## Tilted Weyl nodes: how the Fermi level and the carrier density respond

### The Hamiltonian of a crossing

Two nondegenerate bands touch at the wave vector $\mathbf k_0$ with energy $E_0$. Let $\mathbf k$ be measured from $\mathbf k_0$ and energy from $E_0$. With $H_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r}$, the velocity operator at the crossing is $\mathbf V=\hbar^{-1}\nabla_{\mathbf k}H_{\mathbf k}$, taken at $\mathbf k_0$. First-order degenerate perturbation theory in the two touching states gives the matrix $\hbar\,\mathbf k\cdot\mathbf V$. Each Hermitian $2\times2$ matrix $V_i$ is a real combination of the unit matrix and the Pauli matrices, so

$$H=\hbar\,\mathbf w\cdot\mathbf k+\hbar\sum_{ij}v_{ij}k_i\sigma_j,\qquad w_i=\tfrac12\,\mathrm{tr}\,V_i,\quad v_{ij}=\tfrac12\,\mathrm{tr}(V_i\sigma_j).$$

The crossing is generic when $\det v\neq0$, which is assumed from here on. Define $\mathbf q=v^{T}\mathbf k$. The square of $\mathbf q\cdot\boldsymbol\sigma$ is $q^2$, so the two branches are

$$E_\pm(\mathbf k)=\hbar\,\mathbf w\cdot\mathbf k\pm\hbar|v^{T}\mathbf k| .$$

**Tilt.** Since $\mathbf k=(v^{T})^{-1}\mathbf q$, the tilt term is $\mathbf w\cdot\mathbf k=\mathbf u\cdot\mathbf q$ with the dimensionless vector

$$\mathbf u=v^{-1}\mathbf w .$$

By the Cauchy–Schwarz inequality, the largest value of $|\mathbf w\cdot\mathbf k|/|v^{T}\mathbf k|$ over all directions is $u=|\mathbf u|$. For $u<1$ the upper branch is positive in every direction, and the node is of type I. For $u>1$ the tilt exceeds the cone velocity in some direction, and the node is of type II.

**Chirality.** Take the Berry connection $\mathbf A=i\langle\psi|\nabla_{\mathbf k}\psi\rangle$, the curvature $\nabla\times\mathbf A$, and the outward flux through a closed surface around the node. Let $\theta,\varphi$ be the polar angles of $\mathbf q$. The lower eigenstate is $(-\sin\frac\theta2,\;e^{i\varphi}\cos\frac\theta2)$. It gives $A_\varphi=-\cos^2\frac\theta2$ and $\partial_\theta A_\varphi=\frac12\sin\theta$, whose integral over the sphere in $\mathbf q$ is $2\pi$. The linear map from $\mathbf k$ to $\mathbf q$ keeps the orientation of the surface if $\det v>0$ and reverses it if $\det v<0$. Hence

$$\Phi_{\rm lower}=2\pi\chi,\qquad \Phi_{\rm upper}=-2\pi\chi,\qquad \chi=\mathrm{sgn}\det v .$$

The tilt multiplies the unit matrix. It leaves the eigenstates, and therefore the flux, unchanged.

**Density of states.** For a type I node and $E>0$, the upper branch alone contributes. With $d^3k=d^3q/|\det v|$ and $c$ the cosine of the angle between $\mathbf q$ and $\mathbf u$,

$$g(E)=\frac{E^2}{4\pi^2\hbar^3|\det v|}\int_{-1}^{1}\frac{dc}{(1+uc)^3}=\frac{E^2}{2\pi^2\hbar^3|\det v|\,(1-u^2)^2}$$

per volume and per node. The bands are nondegenerate, so no spin factor is added. Setting $u=0$ gives the untilted result $E^2/(2\pi^2\hbar^3|\det v|)$. The replacement $\mathbf k\to-\mathbf k$ maps the lower branch at $-E$ onto the upper branch at $E$, so the same formula holds for $E<0$.

### A model with two sets of nodes

Consider a semimetal with $N_1$ nodes W1 and $N_2$ nodes W2. The labels are those of the nodes in TaAs, but every parameter below is assumed, and the results are the model's. Within a set, all nodes have the same energy, the same $|\det v|$ and the same $u$, and half of them have each chirality. The W2 nodes lie above the W1 nodes by an assumed $\Delta=$ 20 meV. In the principal axes of each node $v$ is diagonal and $\mathbf w$ points along $z$, so $u=|w/v_z|$. The table gives magnitudes.

| Assumed parameter | W1 | W2 |
|---|---|---|
| number of nodes | 8 | 16 |
| $v_x$ (m/s) | 4 × 10⁵ | 3 × 10⁵ |
| $v_y$ (m/s) | 3 × 10⁵ | 3 × 10⁵ |
| $v_z$ (m/s) | 2 × 10⁵ | 2 × 10⁵ |
| $w$ (m/s) | 10⁵ | 8 × 10⁴ |

The temperature is zero, the linear Hamiltonian holds over the energy range $\Delta$, and the crystal is undoped. It is neutral when the electrons above the W1 nodes balance the holes below the W2 nodes.

Integrating $g$ over energy gives the electron density of the W1 set at a Fermi level $\mu$, measured from W1:

$$n=\frac{1}{6\pi^2}\left(\frac{\mu}{\hbar s_1}\right)^3,\qquad s_i=\left[\frac{|\det v_i|\,(1-u_i^2)^2}{N_i}\right]^{1/3}.$$

The velocity $s_i$ condenses the node number, the cone and the tilt into one quantity. A small $s_i$ means that the set accommodates many carriers per unit of energy. The hole density of the W2 set follows by replacing $\mu$ with $\Delta-\mu$ and $s_1$ with $s_2$. Neutrality therefore requires $\mu/s_1=(\Delta-\mu)/s_2$, which yields

$$\mu=\Delta\,\frac{s_1}{s_1+s_2},\qquad n=\frac{1}{6\pi^2}\left[\frac{\Delta}{\hbar(s_1+s_2)}\right]^3 .$$

For the assumed parameters, $u_1=$ 0.500, $u_2=$ 0.400, $s_1=$ 1.19 × 10⁵ m/s and $s_2=$ 9.26 × 10⁴ m/s. The Fermi level lies 11.3 meV above W1, and the density of electrons, equal to that of holes, is 5.00 × 10¹⁶ cm$^{-3}$.

### The question

One parameter is changed at a time, and the crystal stays neutral. In which direction, and by how much, do $\mu$ and $n$ respond to each of these changes?

1. The tilt velocity $w$ of the W2 nodes is raised to 1.2 × 10⁵ m/s.
2. A velocity of the W1 cones is lowered by 10 %, either (a) $v_x$, across the tilt, or (b) $v_z$, along the tilt, with $w$ fixed.
3. Strain adds a term $\mathbf b\cdot\boldsymbol\sigma$ at the W2 nodes, with $\mathbf b$ parallel to $\mathbf u_2$ and an assumed magnitude of 5 meV.
4. The sign of $v_z$ is reversed at every W1 node.

### Prediction by reasoning

Write $x=\mu/\Delta$. Differentiating the two results at fixed $\Delta$ gives

$$\delta\mu=\Delta\,x(1-x)\,(\delta\ln s_1-\delta\ln s_2),$$

$$\delta\ln n=-3\left[x\,\delta\ln s_1+(1-x)\,\delta\ln s_2\right].$$

The first line says that the Fermi level moves toward the set whose $s$ has decreased. That set can take up more carriers for a given energy, so its node needs a smaller distance from the Fermi level. The second line says that a decrease of either $s$ raises the density.

**Change 1: stronger tilt at W2.** The tilt enlarges each W2 pocket through $(1-u_2^2)^{-2}$. Thus $s_2$ falls, $\mu$ rises toward W2, and $n$ rises. With $u_2'$ the new tilt, the size follows from

$$\delta\ln s_2=\tfrac23\ln\frac{1-u_2'^2}{1-u_2^2}.$$

Here $u_2$ goes from 0.400 to 0.600. The predicted shift of the Fermi level is 0.892 meV.

**Change 2: slower W1 cones.** A smaller velocity lowers $|\det v_1|$, so $s_1$ falls. The level moves down toward W1, and $n$ rises. Across the tilt, the determinant is the whole effect, and $\delta\ln s_1=\frac13\delta\ln v_x$. Along the tilt, the same reduction also raises $u_1=w/v_z$. Differentiating $v_z(1-w^2/v_z^2)^2$ gives

$$\delta\ln s_1=\frac13\,\frac{1+3u_1^2}{1-u_1^2}\,\delta\ln v_z .$$

The response along the tilt is thus stronger by the factor $(1+3u_1^2)/(1-u_1^2)=$ 2.33. The predicted shifts are −0.164 meV for (a) and −0.383 meV for (b).

**Change 3: a strain term at W2.** The node moves to the point where the coefficient of $\boldsymbol\sigma$ vanishes again:

$$\hbar v^{T}\mathbf k+\mathbf b=0\quad\Rightarrow\quad \mathbf k=-\frac{(v^{T})^{-1}\mathbf b}{\hbar},\qquad E=\hbar\,\mathbf w\cdot\mathbf k=-\mathbf u\cdot\mathbf b .$$

No gap opens. An untilted node would keep its energy, whereas a tilted one changes its energy if $\mathbf b$ has a component along $\mathbf u$. With $\mathbf b$ parallel to $\mathbf u_2$, the W2 energy falls by $u_2b$. The strain is taken to preserve the symmetries that connect the W2 nodes, so all of them shift by the same energy.

The velocities are unchanged, hence $x$ is fixed and $\mu$ falls in proportion to $\Delta$. The predicted shift is $-x\,u_2b=$ −1.13 meV. The density falls as $\Delta^3$. Reversing $\mathbf b$ reverses the shift.

**Change 4: mirrored W1 cones.** The determinant changes sign, but $|\det v_1|$ and $u_1^2$ do not. Therefore $\mu$ and $n$ stay as they were. The flux of the lower band around each W1 node changes from $2\pi\chi$ to $-2\pi\chi$. Since each chirality belongs to half the nodes before and after the reversal, the total flux of the set remains zero.

### Calculation

The full formulas for $\mu$ and $n$ are now evaluated with the changed parameters. The density is given relative to its starting value $n_0$.

| Change | Predicted $\delta\mu$ (meV) | Calculated $\delta\mu$ (meV) | Calculated $n/n_0$ |
|---|---|---|---|
| 1: W2 tilt raised | 0.892 | 0.880 | 1.25 |
| 2a: W1 $v_x$ lowered | −0.164 | −0.173 | 1.06 |
| 2b: W1 $v_z$ lowered | −0.383 | −0.442 | 1.16 |
| 3: $\mathbf b$ parallel to $\mathbf u_2$ | −1.13 | −1.13 | 0.729 |
| 3, reversed $\mathbf b$ | 1.13 | 1.13 | 1.33 |
| 4: W1 $v_z$ reversed | 0 | 0 | 1 |

All signs agree with the predictions. The differences in size follow from the curvature of the formulas.

In change 1, the calculated shift is smaller than the predicted one. In terms of $\lambda=\ln(s_1/s_2)$ the Fermi level is $\mu=\Delta/(1+e^{-\lambda})$, with slope $\Delta x(1-x)$. The level starts above the middle of the interval between the nodes, so the slope falls as $\mu$ rises.

In change 2, the ratio of the shifts (b) and (a) is 2.55, which exceeds the first-order factor 2.33. Two effects add. The factor $(1+3u_1^2)/(1-u_1^2)$ grows while $v_z$ is being lowered, and $x(1-x)$ grows as the level approaches the middle of the interval from above.

In change 3, the predicted and calculated shifts are equal because $\mu$ is proportional to $\Delta$ at fixed velocities. The node energy falls by 2 meV, while the node itself moves in reciprocal space by $b/(\hbar v_z)=$ 0.0380 nm$^{-1}$.

### Continuing the changes to the type II boundary

If the tilt of W2 is raised further, $s_2$ tends to zero as $u_2\to1$. The formulas then give

$$\mu\to\Delta,\qquad n\to\frac{1}{6\pi^2}\left(\frac{\Delta}{\hbar s_1}\right)^3 .$$

The Fermi level approaches the W2 nodes, and the density approaches a finite limit, which is 5.62 times $n_0$. The W1 set fixes this limit: neutrality lets W2 hold no more holes than W1 holds electrons.

The Fermi level $\mu$, measured from W1, is plotted against the tilt velocity $w$ of the W2 nodes, with $\Delta=$ 20 meV and all other parameters as in the table of assumed values. The full formula and the first-order prediction of change 1 touch at the starting tilt of 8 × 10⁴ m/s. Toward the type II boundary at 2 × 10⁵ m/s the prediction overshoots the energy of W2, whereas the full result stays below it.

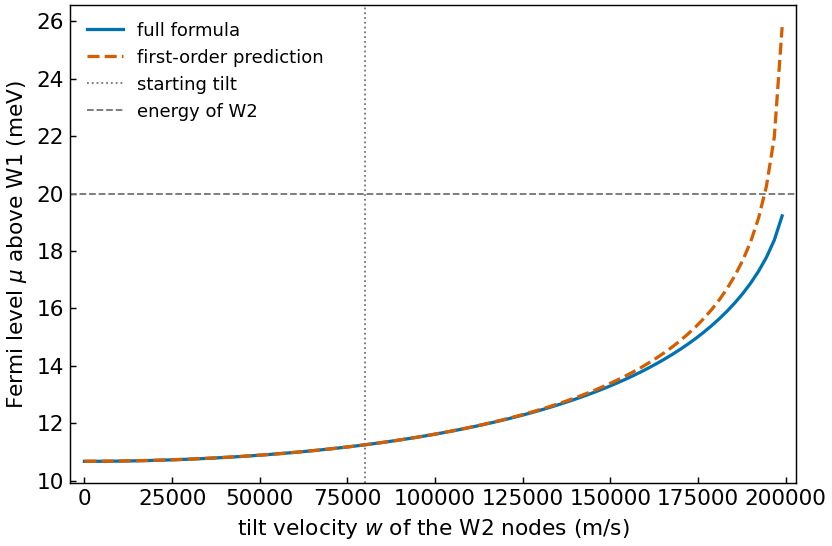

For $u_2>1$ the denominator $1+u_2c$ vanishes at $c=-1/u_2$, inside the range of integration. The constant-energy surface extends to infinite $\mathbf q$, and the integral for $g$ diverges. The carrier density of a type II node therefore depends on terms beyond the linear Hamiltonian. Its chirality does not, as long as the flux is taken through a small closed surface around the node.

The same boundary appears on a continuous path that carries out change 4. Let $v_z$ of a W1 node pass from its positive value to the opposite negative value at fixed $w$. The node becomes type II once $|v_z|<|w|$, that is, below 10⁵ m/s. The determinant vanishes later, at $v_z=0$, and the chirality reverses there. On the far side the node remains type II until $|v_z|$ again exceeds $|w|$. Tilt type and chirality thus change at different points of the path: the first is decided by $|v^{-1}\mathbf w|$, the second by the sign of $\det v$.